# Parallel first-order channels: branching ratios and the composite activation energy

One reactant that disappears through several first-order channels has one decay constant, the sum of the channel constants. This page derives three consequences:

- the products form in fixed ratios and rise with a common time constant;
- the apparent activation energy is an average of the channel energies, weighted by the branching fractions;
- the curvature of the Arrhenius plot is the variance of the channel energies under the same weights, so the plot is convex.

The last section applies the formulas to ethanol, which can lose water or hydrogen on an oxide film.

## 1. Premises and conventions

**Reactor.** A closed, well-mixed vessel holds an amount $n_A(t)$ of reactant A, with $n_A(0)=n_0>0$. The temperature $T$ is constant during a run and may differ between runs.

**Channels.** A reacts through $N$ irreversible channels,

$$
\mathrm{A}\xrightarrow{\;k_i\;}\mathrm{P}_i,\qquad i=1,\dots,N .
$$

Each event in channel $i$ consumes one A and forms one $\mathrm{P}_i$. If a channel forms several molecules, $\mathrm{P}_i$ denotes a marker product that no other channel forms and of which one molecule appears per event. The marker products are absent at $t=0$ and do not react further.

**Rate law.** Channel $i$ runs at the rate $k_i n_A$, where $k_i>0$ does not change during a run.

**Temperature dependence.** Each channel follows an Arrhenius law,

$$
k_i=\nu_i\,e^{-E_i/RT},
$$

with a prefactor $\nu_i>0$ and a molar activation energy $E_i$ that do not depend on temperature.

**Notation.** The total constant, the branching fractions and the inverse thermal energy per mole are

$$
k=\sum_{i=1}^N k_i,\qquad \varphi_i=\frac{k_i}{k},\qquad \beta=\frac{1}{RT}.
$$

The fractions are positive and $\sum_i\varphi_i=1$. They therefore serve as weights of an average, written $\langle E\rangle=\sum_i\varphi_iE_i$. In $\ln k$, the symbol $k$ stands for the numerical value of the constant in s$^{-1}$. A change of time unit adds a constant to $\ln k$ and leaves its derivatives unchanged.

The apparent activation energy is defined by the local slope of the Arrhenius plot:

$$
E_{\rm app}=-\frac{d\ln k}{d\beta}=RT^2\,\frac{d\ln k}{dT}.
$$

The two forms agree because $d\beta/dT=-1/(RT^2)$.

## 2. Decay of the reactant

Every channel removes A, so the losses add:

$$
\frac{dn_A}{dt}=-\sum_i k_i n_A=-k\,n_A .
$$

To solve this, differentiate the product $n_Ae^{kt}$:

$$
\frac{d}{dt}\left(n_Ae^{kt}\right)=\left(\frac{dn_A}{dt}+k\,n_A\right)e^{kt}=0 .
$$

The product keeps its initial value $n_0$, and hence

$$
n_A(t)=n_0\,e^{-kt}.
$$

A measurement of $n_A$ alone yields the sum $k$. It does not yield the individual $k_i$, since any set of channel constants with the same sum gives the same decay.

## 3. Growth of the products

Insert the decay into the rate of channel $i$:

$$
\frac{dn_i}{dt}=k_i n_0 e^{-kt}.
$$

Integration from $0$ to $t$, with $n_i(0)=0$, gives

$$
n_i(t)=k_in_0\int_0^t e^{-ku}\,du=\varphi_i\,n_0\left(1-e^{-kt}\right).
$$

Summing over the channels and using $\sum_i\varphi_i=1$ gives $\sum_i n_i=n_0-n_A$. Each consumed A is thus found in one of the products.

### One time constant for all products

The final amount is $n_i(\infty)=\varphi_in_0$. Dividing by it removes the channel index from the right-hand side:

$$
\frac{n_i(t)}{n_i(\infty)}=1-e^{-kt}.
$$

All products reach half of their final amounts at the same time, $t_{1/2}=\ln 2/k$. An exponential fit to the growth of one product therefore returns $k$, not $k_i$. The channel constant sits in the initial slope, $dn_i/dt|_{t=0}=k_in_0$.

A slow channel does not have a slowly saturating product. It has a product with a small final amount, which saturates together with the others.

### Time-independent product ratios

For any $t>0$ the common factor cancels:

$$
\frac{n_i(t)}{n_j(t)}=\frac{k_i}{k_j}.
$$

The cancellation can also be seen before integration. The two rates contain the same factor $n_A$, so $dn_i=(k_i/k_j)\,dn_j$ at each instant. Since both products start from zero and $k_i/k_j$ is constant during the run, the integrated amounts have the same ratio.

This shows which premises carry the result. If some $\mathrm{P}_j$ were present at the start, its initial amount would have to be subtracted before the ratio is formed.

### Separating the channel constants

One sample taken at a known time $t>0$ is enough to find every $k_i$ within these premises. The remaining reactant gives the sum, and the products give the fractions:

$$
k=\frac{1}{t}\ln\frac{n_0}{n_A(t)},\qquad
\varphi_i=\frac{n_i(t)}{\sum_j n_j(t)},\qquad
k_i=\varphi_i k .
$$

## 4. The composite activation energy

Now compare runs at different temperatures. In terms of $\beta$ each channel constant is $k_i=\nu_ie^{-\beta E_i}$, and its derivative is

$$
\frac{dk_i}{d\beta}=-E_i k_i .
$$

Sum over the channels and divide by $k$:

$$
\frac{d\ln k}{d\beta}=\frac{1}{k}\sum_i\frac{dk_i}{d\beta}=-\frac{\sum_iE_ik_i}{\sum_ik_i}.
$$

With the definition of $E_{\rm app}$ this becomes

$$
\boxed{E_{\rm app}=\frac{\sum_i k_iE_i}{\sum_i k_i}=\sum_i\varphi_iE_i=\langle E\rangle}
$$

The weights are the branching fractions, which the product analysis of Section 3 supplies. Because they are positive and sum to one, $E_{\rm app}$ lies between the smallest and the largest $E_i$. A channel that carries a small fraction of the product also has a small weight in $E_{\rm app}$.

The prefactors enter through the weights. A channel with a high activation energy can dominate the average if its prefactor is large enough to make its $k_i$ dominate the sum.

## 5. Curvature of the Arrhenius plot

The energies $E_i$ are constants, but their weights change with temperature. So $E_{\rm app}$ changes too, and the plot bends.

**Step 1: how the weights shift.** From $\ln\varphi_i=\ln k_i-\ln k$ follows

$$
\frac{d\varphi_i}{d\beta}=\varphi_i\left(\frac{d\ln k_i}{d\beta}-\frac{d\ln k}{d\beta}\right)=\varphi_i\left(\langle E\rangle-E_i\right).
$$

On heating, $\beta$ falls. Channels with $E_i$ above the current average then gain weight, and channels below it lose weight.

**Step 2: second derivative.** Differentiate $d\ln k/d\beta=-\sum_i\varphi_iE_i$ once more and insert Step 1:

$$
\frac{d^2\ln k}{d\beta^2}=-\sum_iE_i\varphi_i\left(\langle E\rangle-E_i\right)=\langle E^2\rangle-\langle E\rangle^2 .
$$

**Step 3: recognise the variance.** Expanding the square in the weighted mean-square deviation gives

$$
\sum_i\varphi_i(E_i-\langle E\rangle)^2=\langle E^2\rangle-2\langle E\rangle^2+\langle E\rangle^2=\langle E^2\rangle-\langle E\rangle^2 .
$$

The two right-hand sides coincide, so

$$
\boxed{\frac{d^2\ln k}{d(1/RT)^2}=\sum_i\varphi_i\left(E_i-E_{\rm app}\right)^2\equiv\operatorname{Var}(E)\ge 0}
$$

The variance is a sum of non-negative terms. It vanishes when all $E_i$ are equal, and then the plot is straight. If at least two energies differ, at least one term is positive and the plot is strictly convex.

For a plot of $\ln k$ against $1/T$, the relation $\beta=(1/T)/R$ gives the slope $-E_{\rm app}/R$ and the second derivative $\operatorname{Var}(E)/R^2$. The positive factor $1/R^2$ does not affect the convexity.

The same result expressed as a temperature derivative is

$$
\frac{dE_{\rm app}}{dT}=\frac{dE_{\rm app}}{d\beta}\frac{d\beta}{dT}=\frac{\operatorname{Var}(E)}{RT^2}.
$$

The apparent activation energy thus never falls on heating.

### Limits of the average

Let $E_{\min}$ be the smallest channel energy. Multiply the numerator and denominator of $E_{\rm app}$ by $e^{\beta E_{\min}}$. As $\beta\to\infty$, terms with $E_i>E_{\min}$ vanish, which leaves $E_{\rm app}\to E_{\min}$.

As $\beta\to0$, all exponentials tend to one, and

$$
E_{\rm app}\to\frac{\sum_i\nu_iE_i}{\sum_i\nu_i}.
$$

This limit is a prefactor-weighted mean. It lies below the largest $E_i$ whenever the energies are not all equal, because every $\nu_i$ is positive.

## 6. What a two-temperature measurement returns

Take two temperatures $T_a<T_b$, so that $\beta_a>\beta_b$. A straight line through the two points of the Arrhenius plot has the activation energy

$$
E_{ab}=\frac{\ln k(T_b)-\ln k(T_a)}{\beta_a-\beta_b}
=\frac{1}{\beta_a-\beta_b}\int_{\beta_b}^{\beta_a}E_{\rm app}\,d\beta .
$$

The second form follows by integrating $E_{\rm app}=-d\ln k/d\beta$. The line thus returns the mean of $E_{\rm app}$ over the interval in $\beta$. Since $E_{\rm app}$ does not fall with temperature, $E_{\rm app}(T_a)\le E_{ab}\le E_{\rm app}(T_b)$.

The line predicts the constant

$$
k_{\rm line}(T)=k(T_a)\,e^{E_{ab}(\beta_a-\beta)} .
$$

Convexity fixes the sign of its error:

- **Between the two temperatures,** a convex curve lies on or below its chord, so $k_{\rm line}\ge k$.
- **Outside the interval,** $k_{\rm line}\le k$. To see this, suppose the curve lay below the extended line at an outside point. The chord from that point to the farther measured point would then pass below the nearer measured point, although convexity requires it to pass on or above it.

Both inequalities are strict when at least two channel energies differ.

The individual channels do not bend. Each $\ln k_i=\ln\nu_i-\beta E_i$ is linear in $\beta$, and so is the logarithm of a product ratio:

$$
\ln\frac{n_i}{n_j}=\ln\frac{\nu_i}{\nu_j}-\beta\,(E_i-E_j).
$$

Splitting $k$ into its channels before fitting therefore turns one curved plot into $N$ straight ones.

## 7. Two channels

For $N=2$ let $\Delta=E_1-E_2>0$. Since $\varphi_2=1-\varphi_1$, the average is

$$
E_{\rm app}=E_2+\varphi_1\Delta .
$$

The deviations from it are $E_1-E_{\rm app}=\varphi_2\Delta$ and $E_2-E_{\rm app}=-\varphi_1\Delta$. Hence

$$
\operatorname{Var}(E)=\varphi_1\varphi_2^2\Delta^2+\varphi_2\varphi_1^2\Delta^2=\varphi_1\varphi_2\Delta^2
=\frac{\Delta^2}{4}-\left(\varphi_1-\tfrac12\right)^2\Delta^2 .
$$

The curvature with respect to $\beta$ is largest at equal branching, where it equals $\Delta^2/4$. Setting $\nu_1e^{-\beta E_1}=\nu_2e^{-\beta E_2}$ and taking logarithms gives the temperature of equal branching:

$$
T_\times=\frac{\Delta}{R\ln(\nu_1/\nu_2)} .
$$

It is positive and finite if $\nu_1>\nu_2$. Channel 2 leads below $T_\times$ and channel 1 leads above it.

## 8. Illustration: ethanol on a gate-oxide film

Consider a model system in which ethanol reacts on a gate-oxide film that acts as the catalyst. The two channels are

$$
\begin{aligned}
\text{1, dehydration:}\quad &\mathrm{C_2H_5OH\to C_2H_4+H_2O},\\
\text{2, dehydrogenation:}\quad &\mathrm{C_2H_5OH\to CH_3CHO+H_2}.
\end{aligned}
$$

Ethylene marks channel 1 and acetaldehyde marks channel 2. The amount $n_A$ counts all ethanol in the vessel, and all premises of Section 1 are taken to hold. The same vessel and film are used at each temperature, so the effective constants $k_i$ can be compared.

The assumed channel parameters are:

| Channel | Assumed $E_i$ (kJ/mol) | Assumed $\nu_i$ (s$^{-1}$) |
|---|---|---|
| 1, dehydration | 130 | 2 × 10⁸ |
| 2, dehydrogenation | 90 | 5 × 10⁴ |

**One run.** At 600 K the Arrhenius laws give $k_1=$ 9.63 × 10⁻⁴ s$^{-1}$ and $k_2=$ 7.31 × 10⁻⁴ s$^{-1}$. Their sum is $k=$ 0.00169 s$^{-1}$, and both products reach half of their final amounts after 409 s.

After 500 s, the ethylene amounts to a fraction 0.325 of the initial ethanol and the acetaldehyde to a fraction 0.247. Their ratio is 1.32, which equals $k_1/k_2$ and stays the same throughout the run.

**Apparent activation energy.** The dehydration fraction is $\varphi_1=$ 0.569, so $E_{\rm app}=E_2+\varphi_1\Delta=$ 113 kJ/mol. This value belongs to neither channel. The square root of the variance is 19.8 kJ/mol, and $E_{\rm app}$ rises with temperature at a local rate of 131 J/(mol K).

**Runs at several temperatures.** The same formulas give:

| $T$ (K) | $k$ (s$^{-1}$) | $\varphi_1$ | $E_{\rm app}$ (kJ/mol) |
|---|---|---|---|
| 450 | 1.95 × 10⁻⁶ | 0.0834 | 93.3 |
| 550 | 2.32 × 10⁻⁴ | 0.389 | 106 |
| 600 | 0.00169 | 0.569 | 113 |
| 650 | 0.0101 | 0.709 | 118 |

Equal branching occurs at $T_\times=$ 580 K. Heating moves weight from dehydrogenation to dehydration, the channel with the higher activation energy, and $E_{\rm app}$ follows.

**A straight line through two points.** The values of $k$ at 550 K and 650 K give $E_{ab}=$ 112 kJ/mol. At 600 K, between the two points, the line predicts 1.06 times the model's $k$. At 450 K, below both points, it predicts 0.512 times the model's $k$. The interpolation is too high and the extrapolation too low, as the convexity of the plot requires.

The total constant $k$ is compared with the two channel constants and with the straight line through its values at $T_a=$ 550 K and $T_b=$ 650 K, in an Arrhenius plot with $E_1=$ 130 kJ/mol, $E_2=$ 90 kJ/mol, $\nu_1=$ 2 × 10⁸ s$^{-1}$ and $\nu_2=$ 5 × 10⁴ s$^{-1}$. Both channels give straight lines, while $k$ bends from the steeper dehydration line towards the flatter dehydrogenation line on cooling. The two-point line stays close to $k$ between the marked temperatures and falls increasingly below it on the cold side.

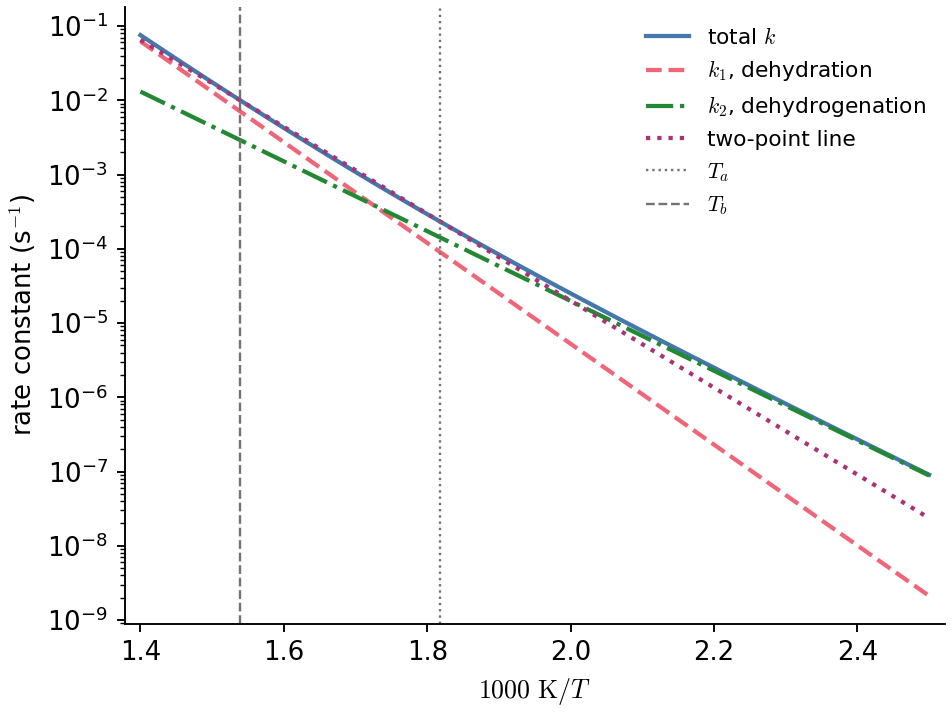

